Question: What slope does a steadily moving milling front settle into?

I mill fused silica with a gallium beam to repair a mask. The beam is focused to a line, points straight down and moves sideways at constant speed v. Its flux profile J travels with it. I take the sputter yield as Y = Y0/cos θ, where θ is the local slope angle of the surface, and I ignore redeposition. What shape does the surface under the beam take, and is there a slowest speed at which a steady shape exists? I would like to see it derived in two independent ways, with the assumptions of each.

Answer

The steady front obeys

  sin θ(ξ) = Y0 J(ξ)/(n v),

and a front of finite slope exists if and only if v > Y0 Jmax/n.

Conventions

The beam moves towards +x, and ξ = x − vt is the position measured from the beam centre. The surface height is h, positive upwards, with slope p = ∂h/∂ξ = tan θ and −90° < θ < 90°. The uncut surface lies ahead of the beam, so a positive θ means a surface rising towards it.

J is the number of ions per unit time and per unit area perpendicular to the beam. The density n counts silicon and oxygen atoms together, and so does the yield. The abbreviation

  c(ξ) = Y0 J(ξ)/n

is a speed, with maximum cmax = Y0 Jmax/n.

Route 1: count atoms in the frame of the beam

Seen from the beam, the solid flows towards −ξ at speed v. Take a slab of unit length along the line, between ξ1 and ξ2 > ξ1, reaching from the surface down to a fixed level z0 below the cut.

Atoms enter through the right face at the rate n v [h(ξ2) − z0] and leave through the left face at the rate n v [h(ξ1) − z0]. In a steady state the slab's content is constant, so the difference is what the beam removes.

A strip of horizontal width dξ receives J dξ ions per unit time, whatever its slope, and each ion removes Y0/cos θ atoms. Hence

  n v [h(ξ2) − h(ξ1)] = ∫ J (Y0/cos θ) dξ, from ξ1 to ξ2.

The length of surface above dξ is ds = dξ/cos θ. For a narrow slab the balance becomes

  n v dh = Y0 J ds.

Since dh/ds = sin θ, this gives

  sin θ = Y0 J/(n v) = c/v.

If v > cmax, the right side is below 1 everywhere. It then fixes a finite slope tan θ at each ξ, and integrating that slope gives a surface that satisfies the balance. If v < cmax, the formula demands sin θ > 1 near the peak of J, which no surface can meet. If v = cmax, it demands a vertical surface at the peak, so no front of finite slope exists there either.

Route 2: follow slopes from a flat start

This route does not assume a steady state. It starts with a flat surface and asks what the beam makes of it. Let J be continuous, with bounded slope, and zero outside −b < ξ < b.

Step 1: the height equation. A facet of area A tilted by θ intercepts J A cos θ ions per unit time. It loses J A cos θ · Y0/cos θ = Y0 J A atoms per unit time, so it recedes along its own normal at speed c, independent of tilt. Its height at fixed x therefore falls at the rate c/cos θ = c√(1 + p²). At fixed ξ, the motion of the beam adds v p:

  ∂h/∂t = K, with K(ξ, p) = v p − c(ξ)√(1 + p²).

Step 2: the rays. Differentiating with respect to ξ, and writing c′ = dc/dξ, gives

  ∂p/∂t + [−v + c p/√(1 + p²)] ∂p/∂ξ = −c′√(1 + p²).

So along a path, or ray, that moves with the bracketed speed,

  dξ/dt = −v + c p/√(1 + p²),
  dp/dt = −c′√(1 + p²).

Step 3: a conserved quantity. Along a ray,

  dK/dt = [v − c p/√(1 + p²)] dp/dt − c′√(1 + p²) dξ/dt.

Inserting the two ray equations makes the terms cancel, so dK/dt = 0.

Step 4: the initial value. A ray that starts ahead of the beam has p = 0 and c = 0, hence K = 0. It keeps K = 0 as it passes under the beam:

  v p = c√(1 + p²), that is, sin θ = c/v.

This is the result of Route 1. The ray's velocity is now −v + c sin θ = −v cos² θ.

Step 5: the front forms if v > cmax. The first ray from ξ = b crosses the beam in the finite time

  T = ∫ dξ/(v cos² θ), from −b to b.

Rays that started under the beam have K = −c < 0, evaluated at their starting point. Because ∂K/∂p = v − c sin θ is positive, they have a smaller p than a K = 0 ray at the same ξ. Their velocity −∂K/∂p is then more strongly directed to the left, so they stay ahead of the first ray. Should some of them meet and form a corner, its velocity is the average of −∂K/∂p over the slopes it joins, and it stays ahead as well. After time T the whole width of the beam is covered by K = 0 rays. There ∂h/∂t = 0, and the front is steady.

Step 6: it does not form if v ≤ cmax. A ray entering from the right approaches a first point ξ* where c = v. There cos θ tends to 0, so the slope grows without bound. The ray's speed is (v − c)(v + c)/v ≤ 2(v − c). Since c has bounded slope, v − c shrinks at least in proportion to ξ − ξ*, and the travel time to ξ* diverges at least logarithmically. The ray never gets through.

For v < cmax the height equation also gives a rate. At the peak of J, the largest value of K over all slopes p occurs at p = v/√(cmax² − v²) and equals −√(cmax² − v²). Whatever finite slope the surface has there, it sinks in the beam frame at least at the speed √(cmax² − v²).

A worked case

Take J = Jmax cos(πξ/2b) for |ξ| ≤ b and zero outside, and set a = cmax/v < 1. Integrating tan θ across the beam gives the trench depth D, and the integral in Step 5 gives the forming time T:

  D = (4b/π) artanh a,
  T = 2b/(v√(1 − a²)).

Both diverge as a approaches 1. With a yield fixed at Y0 for all angles, the same atom count would give the depth (4b/π) a, which is the limit of D for small a.

For numbers, use a model silica target with an assumed density n = 7 × 10²² cm⁻³ and an assumed yield Y0 = 2 atoms per ion. Let the beam have Jmax = 6 × 10¹⁸ cm⁻² s⁻¹ and b = 50 nm.

• Limiting speed: cmax = 1710 nm/s.
• At v = 2500 nm/s: a = 0.686, steepest slope 43.3°, depth D = 53.5 nm and forming time T = 55.0 ms. The angle-independent yield would give a depth of 43.7 nm.
• At v = 1500 nm/s: no steady front. Under the peak, the surface sinks in the beam frame at 830 nm/s or faster.

These values belong to the model target, because they rest on the assumed n and Y0.

The height h of the steady front, measured from the uncut surface, is plotted against ξ for three beam speeds above cmax, with n, Y0, Jmax and b = 50 nm fixed at the values of the worked case. Each front is steepest at the beam centre and flat outside the beam. As v comes down towards cmax = 1710 nm/s, the front becomes steeper and the trench deeper.

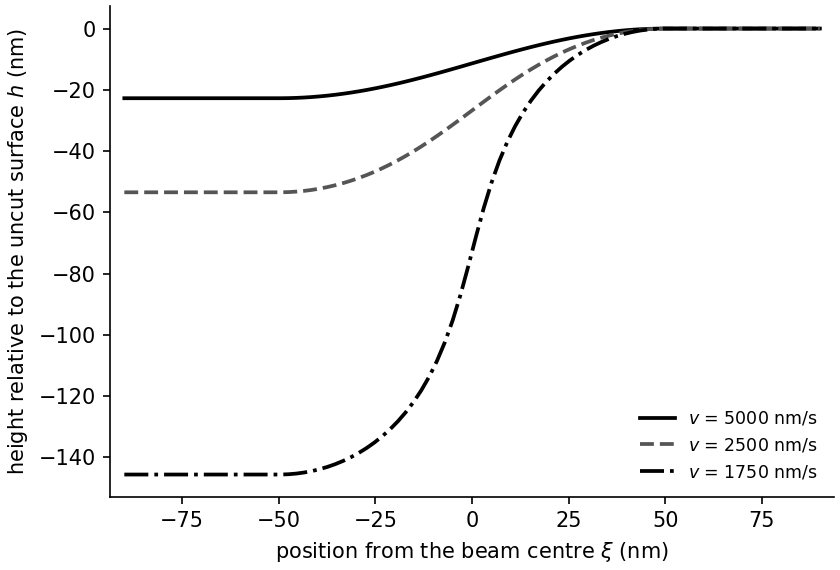

What each route assumes

Both routes assume:
• a uniform density n, and a surface that is a single-valued height of finite slope, the same all along the line;
• parallel ions, with a flux profile that does not change with depth;
• removal at the point of impact, with Y = Y0/cos θ, no redeposition, and no volume added by implanted gallium;
• silicon and oxygen leaving in the proportion in which the solid contains them.

Route 1 further assumes that the surface is already steady in the beam frame. In return it needs no initial shape and no height equation, and it excludes every steady front of finite slope when v ≤ cmax, whatever the history. It does not show that a front will form.

Route 2 assumes a flat start, constant v, and a continuous profile of finite width and bounded slope. It does not assume steadiness: for v > cmax it proves it, together with the time needed.

The speed limit comes from the yield law. Repeating the count of Route 1 with Y = Y0 at all angles gives tan θ = Y0 J/(n v), which has a finite slope for every v > 0. With the factor 1/cos θ, tilting the surface increases the removal per ion, and the balance can be met only while c < v.